QUESTION: Can the effective mass of the lowest band be read off from its k = 0 function alone?

I have one electron of mass m in a periodic potential V(r), and I know the lowest Bloch function u₀ at k = 0. The k·p formula for the mass wants all the higher bands as well. I was told that u₀ is enough, that the mass can't come out below m, and that in one dimension there is a closed formula. How do I prove this, preferably in two ways? And what does it give for a weak cosine potential?

ANSWER

Yes, u₀ is enough. Here are the conventions and the claim, then two proofs.

CONVENTIONS

H = −(ħ²/2m)∇² + V(r), where V is real, bounded, periodic and local (it acts by multiplication). ⟨f⟩ is the average of f over a unit cell. The lowest periodic solution, Hu₀ = E₀u₀, is nondegenerate and can be chosen positive (Perron–Frobenius theorem). Being continuous and periodic, it stays above a positive constant.

Let e be a unit vector, k = ke, and E(k) the lowest energy at that k. The mass along e is defined by

m/m* = lim(k→0) 2m[E(k) − E₀]/(ħ²k²).

THE CLAIM

(1) m/m* = M, where M = min over real periodic φ of ⟨u₀²|e + ∇φ|²⟩/⟨u₀²⟩

(2) m* ≥ m

(3) in one dimension, m*/m = ⟨u₀²⟩⟨u₀⁻²⟩

(4) for V = 2V_G cos Gx with E_G = ħ²G²/2m and λ = V_G/E_G → 0, m*/m = 1 + 8λ² to second order in λ

ROUTE A: SQUEEZE THE ENERGY BETWEEN TWO BOUNDS

Step A1. Factor out u₀.

Write any Bloch function of wavevector k as ψ = u₀F. The product rule gives

|∇(u₀F)|² = u₀²|∇F|² + ∇·(|F|²u₀∇u₀) − |F|²u₀∇²u₀.

|F|² is periodic, so the divergence averages to zero. In the last term, −(ħ²/2m)∇²u₀ = (E₀ − V)u₀. Hence

⟨ψ*(H − E₀)ψ⟩ = (ħ²/2m)⟨u₀²|∇F|²⟩,

and by the variational principle

E(k) − E₀ = (ħ²/2m) min over F of ⟨u₀²|∇F|²⟩/⟨u₀²|F|²⟩.

Step A2. Upper bound.

Let φ₀ be the minimiser in (1). It exists because u₀² lies between two positive constants. Take F = exp[ik(e·r + φ₀)], which is a Bloch function of wavevector k. Then |F| = 1 and |∇F|² = k²|e + ∇φ₀|², so

E(k) − E₀ ≤ (ħ²k²/2m) M.

No expansion in k was made, so this holds at every k along e.

Step A3. Lower bound.

Put J = u₀²(e + ∇φ₀) and N = ⟨u₀²⟩. Stationarity of the minimum means ∇·J = 0. Therefore ⟨J·∇φ₀⟩ = 0, and

⟨e·J⟩ = ⟨J·(e + ∇φ₀)⟩ = ⟨|J|²/u₀²⟩ = MN.

Now let F belong to the true lowest state at k. Write F = exp(ik e·r) g with g = u_k/u₀, where ⟨|u_k|²⟩ = N and the phase is chosen so that u_k → u₀ as k → 0. The average of ∇·(gJ) vanishes, and gJ = exp(−ik e·r)FJ, so

⟨exp(−ik e·r) J·∇F⟩ = ik⟨g e·J⟩.

The Cauchy–Schwarz inequality, with J split as (J/u₀)u₀, gives

k²|⟨g e·J⟩|² ≤ MN ⟨u₀²|∇F|²⟩.

Insert this in the energy of step A1:

E(k) − E₀ ≥ (ħ²k²/2m) |⟨g e·J⟩|²/(MN²).

As k → 0, g → 1 and ⟨g e·J⟩ → MN, so the factor after ħ²k²/2m tends to M. Both bounds give the same limit, which proves (1). The trial choice φ = 0 gives M ≤ 1, which is (2).

Step A4. One dimension.

A periodic φ has ⟨φ′⟩ = 0, so

1 = ⟨1 + φ′⟩² = ⟨u₀(1 + φ′)·u₀⁻¹⟩² ≤ ⟨u₀²(1 + φ′)²⟩⟨u₀⁻²⟩.

Equality holds for 1 + φ′ = u₀⁻²/⟨u₀⁻²⟩. Its average is 1, so this φ is periodic and allowed. Thus M = 1/(⟨u₀²⟩⟨u₀⁻²⟩), which is (3).

Step A5. Weak cosine.

To first order in λ, the Schrödinger equation gives u₀ = 1 − 2λ cos Gx. Set w = ln u₀, so that w = −2λ cos Gx + O(λ²). Then

⟨e^(2w)⟩⟨e^(−2w)⟩ = 1 + 4(⟨w²⟩ − ⟨w⟩²) + O(λ³) = 1 + 8λ² + O(λ³),

because ⟨w²⟩ = 2λ² and ⟨w⟩² = O(λ⁴) to the order needed. This is (4).

ROUTE B: COMPLETE THE SQUARE IN THE k·p SUM

Step B1. The sum.

The periodic part of the Bloch function is an eigenfunction of H + (ħk/m)e·p + ħ²k²/2m. Let uₙ be the real eigenfunctions of H at k = 0, normalised to ⟨uₙ²⟩ = 1, and define

Δₙ = Eₙ − E₀ > 0 and dₙ = ⟨uₙ e·∇u₀⟩ for n ≠ 0.

The matrix element of e·p between uₙ and u₀ is −iħdₙ. The first-order energy vanishes, since ⟨u₀ e·∇u₀⟩ = ½⟨e·∇u₀²⟩ = 0. Second-order perturbation theory then gives

m/m* = 1 − (2ħ²/m) Σ dₙ²/Δₙ.

Every term of the sum is nonnegative, so m/m* ≤ 1. The ratio is also positive, as step B2 shows, and (2) follows.

Step B2. The same sum as a minimum.

Take any real periodic φ and expand u₀φ = Σ aₙuₙ. Two averages are needed. Integration by parts gives

⟨u₀² e·∇φ⟩ = −2⟨φu₀ e·∇u₀⟩ = −2Σ aₙdₙ.

The double commutator [φ,[H,φ]] = (ħ²/m)|∇φ|², averaged in the state u₀, gives

(ħ²/2m)⟨u₀²|∇φ|²⟩ = ⟨u₀φ(H − E₀)u₀φ⟩ = Σ Δₙaₙ².

Therefore

⟨u₀²|e + ∇φ|²⟩
= 1 + Σ [(2mΔₙ/ħ²)aₙ² − 4aₙdₙ]
= 1 − (2ħ²/m) Σ dₙ²/Δₙ + Σ (2mΔₙ/ħ²)[aₙ − ħ²dₙ/(mΔₙ)]².

The last sum is nonnegative. It vanishes for aₙ = ħ²dₙ/(mΔₙ), and φ = (Σ aₙuₙ)/u₀ is then a legitimate periodic function because u₀ has no zero. The minimum is the k·p expression for m/m*, which proves (1). It is positive, since e + ∇φ has average e and can't vanish everywhere.

Step B3. One dimension.

The optimal aₙ say that y = u₀φ solves

(H − E₀)y = (ħ²/m)u₀′.

One particular solution is −xu₀. The equation without its right-hand side has the second solution u₀∫u₀⁻²dx. Hence

y = −xu₀ + C u₀∫u₀⁻²dx,

and periodicity of φ = y/u₀ requires C = 1/⟨u₀⁻²⟩. Then 1 + φ′ = Cu₀⁻², and with ⟨u₀²⟩ = 1

m/m* = ⟨u₀²(1 + φ′)²⟩ = C²⟨u₀⁻²⟩ = 1/⟨u₀⁻²⟩.

For any other normalisation this reads m*/m = ⟨u₀²⟩⟨u₀⁻²⟩, which is (3).

Step B4. Weak cosine.

To first order, u₀′ = 2λG sin Gx, which overlaps with the single state √2 sin Gx. For it d = √2 λG, and Δ = E_G to leading order. The sum gives

m/m* = 1 − (2ħ²/m)(2λ²G²/E_G) = 1 − 8λ²,

so m*/m = 1 + 8λ² to second order, as in (4).

A NUMERICAL CHECK

Take the cosine model in a basis of 13 plane waves.

The mass ratio m*/m is plotted against λ, once from the averages of u₀ in formula (3) and once from the weak-limit formula (4). The curves merge as λ → 0, and towards larger λ formula (3) rises above the weak limit.

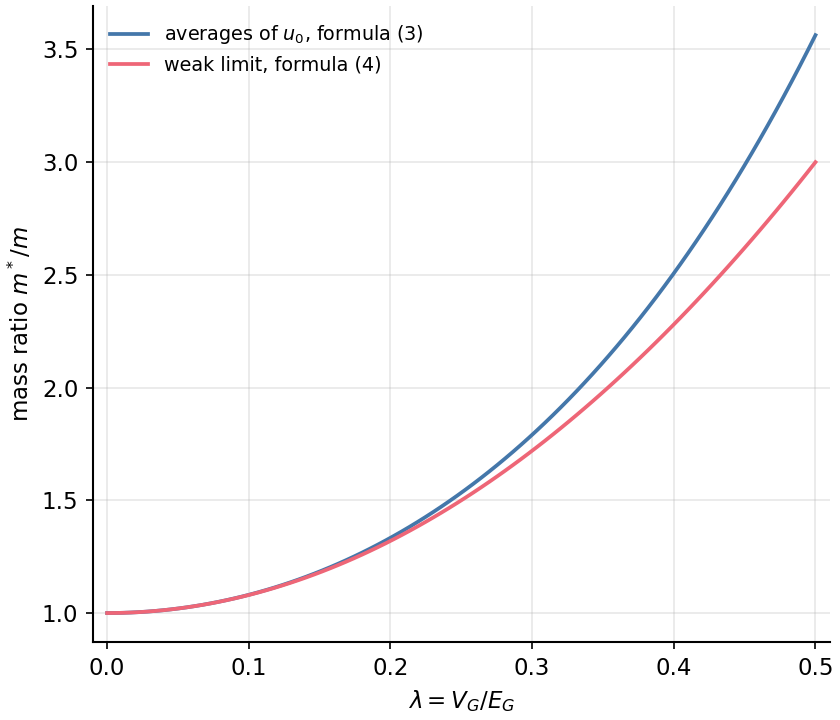

For an assumed λ = 0.1:
- averages of u₀, formula (3): m*/m = 1.0809
- weak-limit formula (4): m*/m = 1.0800

For an assumed λ = 0.5:
- averages of u₀, formula (3): m*/m = 3.5634
- k·p sum of step B1: m*/m = 3.5634
- energy difference between k = 0 and k = 0.001 G: m*/m = 3.5634

The bound of step A2 can be tested at the zone edge, k = G/2, for the second λ. There E(k) − E₀ is 0.0308 E_G, below the parabola's 0.0702 E_G.

WHAT EACH ROUTE ASSUMES

Both routes assume a real, local, periodic V and a positive, nondegenerate u₀. Locality enters A where the potential cancels against −|F|²u₀∇²u₀, and B where φ commutes with V.

Route A further uses the variational principle at each k and the continuity u_k → u₀ as k → 0. It needs no excited state and no perturbation series.

Route B further uses a complete set of k = 0 states and second-order perturbation theory in k. The condition Δₙ > 0 makes the completed square a minimum, so the argument is tied to the lowest band. The absence of zeros in u₀ is what allows the division by u₀ that turns the optimal state into a φ.